Logarithmic threshold recovery from a tunnelling front

Electrons trapped in a tunnel oxide raise the threshold voltage of a floating-gate cell. If they escape by tunnelling into the silicon, the threshold falls although the charge on the floating gate stays fixed. The escape time grows exponentially with trap depth, so the region being emptied moves into the oxide in proportion to the logarithm of time. The derivation has three parts: the effect of one trapped sheet on the threshold, the emptying of the traps, and the sum over depth.

1. Premises and conventions

The cell is a one-dimensional stack. The coordinate x starts at the silicon surface, x = 0, and points through the tunnel oxide to the floating gate at x = t_ox. The tunnel oxide has uniform permittivity ε. Above the floating gate lies a charge-free interpoly dielectric and then the control gate. C_pp is the capacitance between floating gate and control gate divided by the area of the tunnel oxide. The floating gate has no other capacitive coupling than those to the silicon and to the control gate. All charges Q are per unit area of tunnel oxide, and q > 0 is the elementary charge.

The threshold voltage V_T is the control-gate voltage, measured from the silicon, at which the silicon surface reaches a prescribed state. In that state the surface potential ψ_s and the total charge Q_s of the silicon and its interface have the same values at every reading. The floating-gate charge Q_FG is also the same at every reading.

The traps occupy the layer 0 < x < w, with w < t_ox, at uniform density n. A filled trap has charge −q and an empty one has charge zero. At time t = 0 every trap is filled. From then on a trapped electron may escape to the silicon, and it is neither recaptured nor replaced. Escapes are independent events, and the mean escape time depends on depth but not on time.

2. The threshold weight of a trapped charge

Let ρ(x) be the charge density in the tunnel oxide and D(x) the displacement component along +x. The field vanishes deep in the silicon, so Gauss's law gives

D(x) = Q_s + ∫₀ˣ ρ(x′) dx′.   (1)

The electric field is D/ε, and the potential falls along the field. The potential at the floating gate is therefore

φ_FG = ψ_s − (1/ε) ∫₀^t_ox D(x) dx
 = ψ_s − Q_s t_ox/ε − (1/ε) ∫₀^t_ox ∫₀ˣ ρ(x′) dx′ dx.   (2)

In the double integral the order of integration can be exchanged. A given x′ contributes for all x between x′ and t_ox, an interval of length t_ox − x′. Hence

∫₀^t_ox ∫₀ˣ ρ(x′) dx′ dx = ∫₀^t_ox ρ(x)(t_ox − x) dx.   (3)

Write Q_ox = ∫₀^t_ox ρ dx for the total oxide charge. The charge below the interpoly dielectric, including the floating gate, is Q_s + Q_ox + Q_FG. The control gate carries the opposite charge, so the potential changes across the interpoly dielectric by

φ_CG − φ_FG = −(Q_s + Q_ox + Q_FG)/C_pp.   (4)

The contact potentials of the electrodes add a constant V_c to the applied voltage. Combining (2), (3) and (4) gives

V_T = V_a − ∫₀^t_ox ρ(x) G(x) dx,   (5)

G(x) = (t_ox − x)/ε + 1/C_pp,   (6)

V_a = V_c + ψ_s − Q_s(t_ox/ε + 1/C_pp) − Q_FG/C_pp.   (7)

Every term in V_a is fixed by the premises. The function G(x) is the threshold change per unit of negative charge per area placed at depth x. It has two parts. The first is the potential drop that the sheet causes between its own position and the floating gate. The second is the drop that the same charge causes across the interpoly dielectric. At x = t_ox the first part vanishes and G = 1/C_pp, which is the weight of charge on the floating gate itself in (7).

For trapped electrons ρ(x) = −q n f(x,t), where f is the probability that a trap at depth x is still filled. Equation (5) becomes

V_T(t) = V_a + q n ∫₀^w f(x,t) G(x) dx.   (8)

Since G is positive in the layer, filled traps raise the threshold and their emptying lowers it.

3. The escape time

Let the trap level lie an energy Φ below the conduction-band edge of the oxide, and let the edge be flat between trap and silicon. With effective mass m, and with energy measured from the trap level, the wave function in the barrier obeys

−(ħ²/2m) ψ″ + Φ ψ = 0.   (9)

The solution that decays away from the trap is proportional to exp(−k × distance), with

k = √(2mΦ)/ħ.   (10)

The silicon surface is at distance x from the trap, so the squared amplitude there is proportional to exp(−2kx). By Fermi's golden rule the escape rate is proportional to this square. Let the coupling and the density of empty final states be the same for all traps. All remaining factors then form one constant 1/T₀, and the mean escape time is

T(x) = T₀ exp(2kx).   (11)

The factor 2 arises because k describes the amplitude while the rate depends on its square.

Independent escape with a constant rate means ∂f/∂t = −f/T(x). With f = 1 at t = 0 the solution is

f(x,t) = exp[−t/T(x)].   (12)

4. The rate of recovery per unit of logarithmic time

Differentiate (8) with respect to ln t. Since ∂/∂ln t = t ∂/∂t, equation (12) gives

∂f/∂ln t = −u e^(−u), with u = t/T(x) = (t/T₀) exp(−2kx).   (13)

At fixed t, use u as the variable of integration in place of x. From (13),

x = [ln(t/T₀) − ln u]/(2k), dx = −du/(2k u).   (14)

The silicon surface x = 0 corresponds to u = s, where s = t/T₀. The far edge x = w corresponds to u = u_w, where u_w = t/T(w). The factor u from (13) cancels the 1/u from (14), and the minus sign in dx reverses the limits:

−dV_T/d ln t = (q n/2k) ∫ from u_w to s of e^(−u) G(x(u)) du.   (15)

Consider times with T₀ ≪ t ≪ T(w). The lower limit is then close to zero and the upper limit is large. Extend the range to 0 < u < ∞, and continue G outside the layer by the linear expression (6). Section 6 bounds the change this makes. Two standard integrals are needed:

∫₀^∞ e^(−u) du = 1, ∫₀^∞ e^(−u) ln u du = −γ,   (16)

where γ = 0.5772 is Euler's constant. The second is the derivative of the gamma function at argument 1.

The first integral shows that e^(−u) is a normalised weight. The second, inserted in (14), gives the mean depth of the electrons that are leaving at time t:

x_f(t) = [ln(t/T₀) + γ]/(2k).   (17)

This depth is the position of the tunnelling front. Because G is linear in x, its mean over the weight equals its value at the mean depth. Therefore

−dV_T/d ln t = (q n/2k) G(x_f(t)).   (18)

The front has a finite width. With ∫₀^∞ e^(−u) ln²u du = γ² + π²/6, the variance of ln u is π²/6, and the standard deviation of depth is

δ = π/(2k√6).   (19)

It does not depend on time, so the front moves without changing shape. The width does not enter (18), again because G is linear.

5. Recovery between two times

Let x₁ = x_f(t₁) and x₂ = x_f(t₂), with t₁ < t₂. From (17), d ln t = 2k dx_f. Integrating (18) over ln t therefore removes the factor 1/(2k):

V_T(t₁) − V_T(t₂) = q n ∫ from x₁ to x₂ of G(x) dx.   (20)

The integral of the linear function (6) is the length of the interval times the value at its midpoint. The recovery ΔV = V_T(t₁) − V_T(t₂) is thus

ΔV = q n (x₂ − x₁) { [t_ox − (x₁ + x₂)/2]/ε + 1/C_pp },   (21)

x_i = [ln(t_i/T₀) + γ]/(2k), i = 1, 2.   (22)

This is the main result. The distance covered by the front is

x₂ − x₁ = ln(t₂/t₁)/(2k),   (23)

in which both T₀ and γ have cancelled. They remain in the midpoint (x₁ + x₂)/2.

To display the dependence on time, put Λ = ln(t₂/t₁) and use x₂ = x₁ + Λ/(2k):

ΔV = (q n Λ/2k) [G(x₁) − Λ/(4kε)].   (24)

The leading term is linear in the logarithm of time. The second term reduces the recovery, because electrons that leave later come from deeper traps, nearer the floating gate, and have a smaller weight G. The slope per decade of time at time t is

S(t) = ln 10 × (q n/2k) G(x_f(t)),   (25)

and it decreases linearly in ln t. If C_pp is so large that 1/C_pp can be dropped from G throughout the interval, (21) becomes the recovery at a directly driven gate at x = t_ox.

6. Bounds on the edge terms

The extension of the range in (15) added two pieces. The first is 0 < u < u_w, which corresponds to x > w. There x = w + ln(u_w/u)/(2k), so G equals G(w) − ln(u_w/u)/(2kε). Since e^(−u) ≤ 1 and

∫₀^u_w ln(u_w/u) du = u_w,   (26)

the magnitude of this piece is at most u_w [G(w) + 1/(2kε)].

The second piece is u > s, which corresponds to x < 0. There G equals G(0) + ln(u/s)/(2kε). Integration by parts gives

∫ from s to ∞ of e^(−u) ln(u/s) du = ∫ from s to ∞ of (e^(−u)/u) du ≤ e^(−s)/s.   (27)

This piece is therefore at most e^(−s) [G(0) + 1/(2kε s)].

Now integrate both bounds over ln t from t₁ to t₂. In the first, ∫ u_w d ln t = (t₂ − t₁)/T(w). In the second, write s₁ = t₁/T₀ and use d ln t = ds/s. Replacing each 1/s by its largest value 1/s₁ leaves an integral of e^(−s) that is at most e^(−s₁). The difference between (21) and the recovery of the finite layer is then at most

B = (q n/2k) { [(t₂ − t₁)/T(w)] [G(w) + 1/(2kε)] + (e^(−s₁)/s₁) [G(0) + 1/(2kε s₁)] }.   (28)

The result (21) thus holds, to within B, for a layer whose shallowest traps have emptied before t₁ and whose deepest traps are still filled at t₂.

7. The front as a sharp step

A simpler description replaces (12) by a step: all traps with T(x) < t are empty and all others are filled. The boundary then lies at

X(t) = ln(t/T₀)/(2k),   (29)

which is the depth where T(x) = t. The step description removes all electrons between X₁ = X(t₁) and X₂ = X(t₂), so the recovery has the form (21) with X_i in place of x_i. The two descriptions give the same number of escaped electrons, since X₂ − X₁ = x₂ − x₁. Their midpoints differ by γ/(2k). The step description therefore gives a larger recovery, by

ΔV_step − ΔV = q n γ ln(t₂/t₁)/(4k²ε).   (30)

The sign has a direct origin. Under exponential decay some electrons survive beyond their mean escape time, while others leave early from greater depth. At a given time the mean depth of the departing electrons lies beyond X(t) by γ/(2k), and the greater depth has the smaller weight.

8. Recovery and apparent loss of stored charge

The number of electrons per area that leave the oxide between t₁ and t₂ is

N_esc = n(x₂ − x₁).   (31)

By (7), a loss of N electrons per area from the floating gate, with fixed oxide charge, would lower the threshold by qN/C_pp. A threshold fall ΔV read in this way would be assigned to an apparent loss

N_app = C_pp ΔV/q = N_esc { 1 + C_pp [t_ox − (x₁ + x₂)/2]/ε }.   (32)

The bracket exceeds 1 because the front midpoint lies inside the tunnel oxide. The apparent loss is thus larger than the number of electrons that escaped, although the floating gate has lost none. The reason is that charge in the oxide acts on the threshold through two potential drops, and charge on the floating gate acts through one.

9. Numerical illustration: a nitrided oxide with near-interface traps

Consider a model cell whose tunnel dielectric is a nitrided oxide with traps near the silicon interface. All of its parameters are assumed, so the results belong to this model:

tunnel-oxide thickness t_ox = 10 nm
thickness of the trap layer w = 4.8 nm
density of filled traps at t = 0: n = 10¹⁸ cm⁻³
relative permittivity ε/ε₀ = 4
interpoly capacitance per tunnel-oxide area C_pp = 3 × 10⁻⁷ F/cm²
effective mass m/m_e = 0.4
trap depth Φ = 2.5 eV
escape-time prefactor T₀ = 10⁻¹³ s

The threshold is read at t₁ = 1 s and t₂ = 10⁵ s after the traps were filled.

Step 1: decay constant. Equation (10) gives k = 5.12 nm⁻¹. The standard deviation of the front, from (19), is δ = 0.125 nm.

Step 2: front positions. Equation (22) gives x₁ = 2.98 nm and x₂ = 4.10 nm. The front advances by 1.12 nm, and its midpoint lies at 3.54 nm.

The front keeps its shape and moves deeper by the same 0.225 nm in every decade of time. The curves give the filled fraction f(x,t) from (11) and (12) against depth, at successive decades from t₁ to t₂, with Φ = 2.5 eV, m/m_e = 0.4 and T₀ = 10⁻¹³ s held fixed.

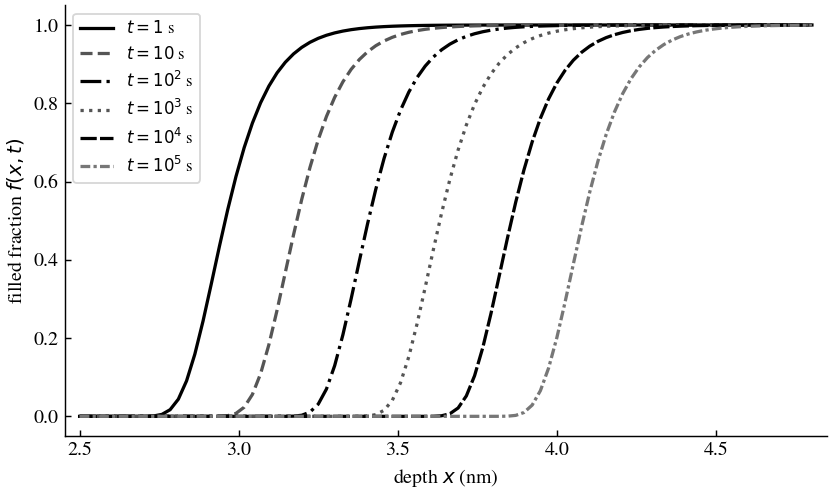

Step 3: recovery. The two terms in the braces of (21) are

[t_ox − (x₁ + x₂)/2]/ε = 1.82 × 10⁶ cm²/F,
1/C_pp = 3.33 × 10⁶ cm²/F.

Multiplying their sum by q n (x₂ − x₁) = 1.80 × 10⁻⁸ C/cm² gives

ΔV = 92.8 mV.

The slope (25) falls from 19.1 mV per decade at t₁ to 18.0 mV per decade at t₂. Since the slope is linear in ln t, the mean of these two values times the number of decades reproduces ΔV.

Step 4: check of the premises. The mean escape time at the far edge of the trap layer is T(w) = 2.29 × 10⁸ s, which exceeds t₂ by more than a factor of 1000. The bound (28) on the edge terms is B = 0.00330 mV, less than one thousandth of ΔV. For escape to the floating gate, apply the same exponential law with the distance t_ox − x. The trap nearest the floating gate then has a mean escape time of 1.38 × 10¹⁰ s. The fraction of its electrons lost to that side by t₂ is at most 7.25 × 10⁻⁶, in keeping with the premise of a fixed floating-gate charge.

Step 5: comparison with the sharp step. By (30), the step description would give a recovery larger by 0.286 mV.

Step 6: apparent charge loss. The electrons that leave the oxide number N_esc = 1.12 × 10¹¹ cm⁻². Read as leakage from the floating gate, the same threshold fall would correspond to N_app = 1.74 × 10¹¹ cm⁻². In this model cell the threshold recovers by 92.8 mV between the two readings while the stored charge is unchanged.